# Singlet return probability of a singlet–triplet qubit with exchange and field gradient

## Problem

A model GaAs double quantum dot holds one electron in the left dot (L) and one in the right dot (R). Pumping has polarised the nuclear spins differently in the two dots. In the model they act on each electron as a constant classical field parallel to the external field, which defines the $z$ axis. At $t=0$ the electrons are in the spin singlet. The exchange splitting $J$ then stays constant until an ideal measurement distinguishes singlet from triplet.

| Quantity | Value |
|---|---|
| external field $B_0$ | 500 mT |
| nuclear field in the left dot, $B_{n,L}$ | 45 mT |
| nuclear field in the right dot, $B_{n,R}$ | 15 mT |
| electron $g$-factor in both dots (assumed) | −0.4 |
| exchange splitting $J$ (assumed) | 0.50 µeV |
| measurement time $t_r$ | 3 ns |

Find

1. the Zeeman energy difference $D$ and the oscillation period of the singlet return probability;
2. the lowest return probability and the time at which it is first reached;
3. the return probability at $t_r$;
4. the exchange splitting and the magnitude of the field difference after further pumping and a change of $J$, when the oscillation has a period of 4 ns and a minimum of 0.2.

**Conventions.** The spin operators $\mathbf s_L,\mathbf s_R$ are dimensionless, with eigenvalues $\pm\tfrac12$ along $z$. The Zeeman energy operator of an electron in dot $j$ is $g\mu_B B_j s_{j,z}$, where $B_j=B_0+B_{n,j}$. The exchange splitting $J>0$ is the energy of the triplet $T_0$ minus that of the singlet $S$ at equal fields in the dots.

## Solution

### Formula and answers

With

$$D=g\mu_B(B_L-B_R),\qquad W=\sqrt{J^2+D^2},$$

the probability of finding the singlet again at time $t$ is

$$P_S(t)=1-\frac{D^2}{J^2+D^2}\,\sin^2\!\left(\frac{\sqrt{J^2+D^2}\;t}{2\hbar}\right).$$

| Part | Answer |
|---|---|
| 1 | $D$ = −0.695 µeV, period 4.83 ns |
| 2 | minimum 0.341, first reached at 2.42 ns |
| 3 | $P_S(t_r)$ = 0.432 |
| 4 | $J$ = 0.462 µeV, field difference of magnitude 39.9 mT |

These values belong to the model with the assumed $g$ and, in parts 1 to 3, the assumed $J$.

### Derivation

**Reduction to two states.** The spin Hamiltonian is

$$H=J\left(\mathbf s_L\cdot\mathbf s_R-\tfrac14\right)+g\mu_B\left(B_L s_{L,z}+B_R s_{R,z}\right).$$

It commutes with $s_{L,z}+s_{R,z}$, so a state that starts with total spin projection zero keeps that projection. Two states span this subspace:

$$|S\rangle=\frac{|\!\uparrow\downarrow\rangle-|\!\downarrow\uparrow\rangle}{\sqrt2},\qquad |T_0\rangle=\frac{|\!\uparrow\downarrow\rangle+|\!\downarrow\uparrow\rangle}{\sqrt2},$$

where the first arrow refers to the left dot.

The product $\mathbf s_L\cdot\mathbf s_R$ equals $-\tfrac34$ in $|S\rangle$ and $+\tfrac14$ in $|T_0\rangle$. The exchange term therefore gives the energies $-J$ and $0$.

The Zeeman term multiplies $|\!\uparrow\downarrow\rangle$ by $+D/2$ and $|\!\downarrow\uparrow\rangle$ by $-D/2$. It thus turns $|S\rangle$ into $(D/2)|T_0\rangle$ and $|T_0\rangle$ into $(D/2)|S\rangle$. In the order $(S,T_0)$,

$$H=\begin{pmatrix}-J & D/2\\ D/2 & 0\end{pmatrix}=-\frac J2\,\mathbb 1+K,\qquad K=\frac12\begin{pmatrix}-J & D\\ D & J\end{pmatrix}.$$

With $\sigma_z=|T_0\rangle\langle T_0|-|S\rangle\langle S|$ and $\sigma_x=|S\rangle\langle T_0|+|T_0\rangle\langle S|$, this is $K=\tfrac J2\sigma_z+\tfrac D2\sigma_x$.

**Time evolution.** Squaring the matrix gives $K^2=(W/2)^2\,\mathbb 1$. The even and odd terms of the exponential series then sum separately:

$$e^{-iKt/\hbar}=\cos\!\left(\frac{Wt}{2\hbar}\right)\mathbb 1-\frac{2i}{W}\,K\,\sin\!\left(\frac{Wt}{2\hbar}\right).$$

Since $\langle S|K|S\rangle=-J/2$, the return amplitude is

$$\langle S|e^{-iHt/\hbar}|S\rangle=e^{iJt/2\hbar}\left[\cos\!\left(\frac{Wt}{2\hbar}\right)+i\,\frac JW\,\sin\!\left(\frac{Wt}{2\hbar}\right)\right].$$

The prefactor has modulus one. The squared modulus is

$$P_S(t)=\cos^2\!\left(\frac{Wt}{2\hbar}\right)+\frac{J^2}{W^2}\sin^2\!\left(\frac{Wt}{2\hbar}\right)=1-\frac{D^2}{W^2}\sin^2\!\left(\frac{Wt}{2\hbar}\right),$$

which is the stated formula.

**Period and minimum.** The function $\sin^2$ repeats when its argument grows by $\pi$. For $D\neq0$ the period $T$, the minimum and the time of the first minimum are therefore

$$T=\frac hW,\qquad P_{\min}=\frac{J^2}{J^2+D^2},\qquad t_{\min}=\frac{h}{2W}.$$

### Evaluation

**Part 1.** The external field cancels in the difference:

$B_L-B_R=B_{n,L}-B_{n,R}$ = 45 mT − 15 mT = 30 mT.

With $\mu_B$ = 57.884 µeV/T,

$D$ = (−0.4) × (57.884 µeV/T) × (0.0300 T) = −0.6946 µeV.

The negative sign comes from $g$ and has no effect on $P_S$, which contains $D^2$. The splitting of the two energy eigenstates is

$W$ = [(0.5000 µeV)² + (−0.6946 µeV)²]$^{1/2}$ = 0.8558 µeV.

With $h$ = 4.1357 µeV ns, the period is

$T$ = (4.1357 µeV ns)/(0.8558 µeV) = 4.832 ns.

**Part 2.** The minimum is

$P_{\min}$ = (0.5000 µeV)²/(0.8558 µeV)² = 0.341.

It is first reached after half a period, at $t_{\min}$ = 2.42 ns. The exchange splitting keeps this minimum above zero: at $J=0$ the same formula gives $P_{\min}=0$.

The raising of the minimum by the exchange splitting is shown by $P_S(t)$ for $J=0$, 0.50 µeV and 1.0 µeV, with the field difference held at 30 mT and $g$ = −0.4. As $J$ grows, the oscillation becomes shallower and faster, so the first minimum is higher and comes earlier. The vertical line marks $t_{\min}$ for $J$ = 0.50 µeV.

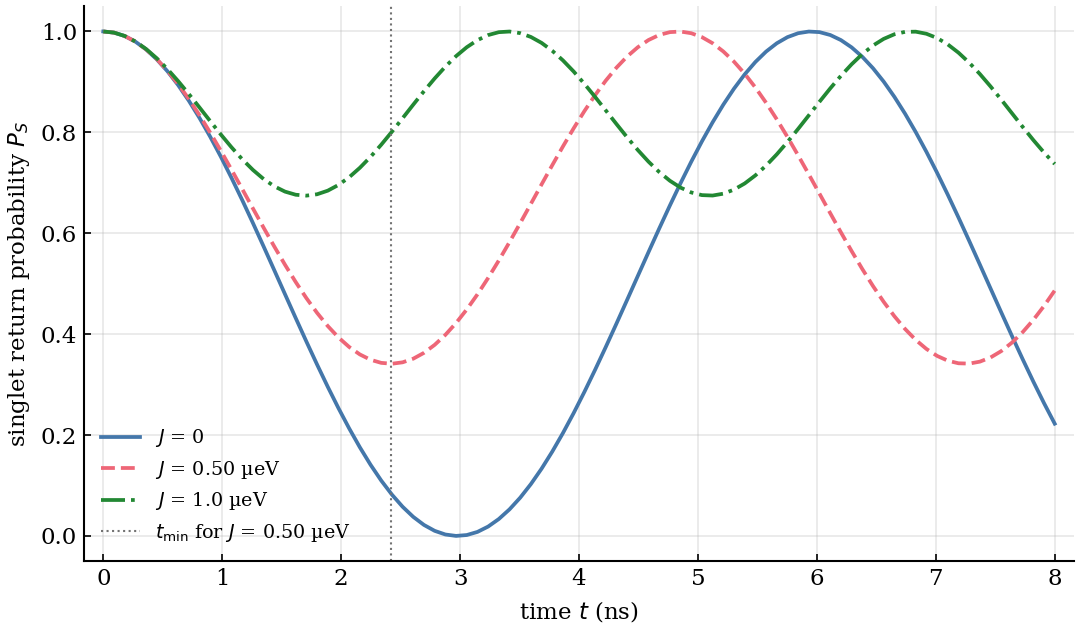

**Part 3.** With $\hbar$ = 0.65821 µeV ns, the argument of the sine is

$Wt_r/(2\hbar)$ = (0.8558 µeV × 3 ns)/(2 × 0.65821 µeV ns) = 1.950 rad.

The weight of the oscillating term is $D^2/W^2$ = 0.6587. Hence

$P_S(t_r)$ = 1 − 0.6587 × sin²(1.950 rad) = 0.432.

**Part 4.** The period fixes $W=h/T$, and the minimum fixes the ratio $J/W$. Solving for the two energies gives

$$J=\frac hT\sqrt{P_{\min}},\qquad |D|=\frac hT\sqrt{1-P_{\min}}.$$

For the new oscillation, $h/T$ = (4.1357 µeV ns)/(4 ns) = 1.034 µeV. Therefore

- $J$ = 1.034 µeV × √0.2 = 0.4624 µeV;
- $|D|$ = 1.034 µeV × √(1 − 0.2) = 0.9248 µeV.

The magnitude of the field difference follows from the definition of $D$:

$|B_L-B_R|=|D|/(|g|\mu_B)$ = (0.9248 µeV)/(0.400 × 57.884 µeV/T) = 39.9 mT.

The sign of the difference remains undetermined, because exchanging $B_L$ and $B_R$ changes $D$ to $-D$ and leaves $P_S(t)$ unchanged.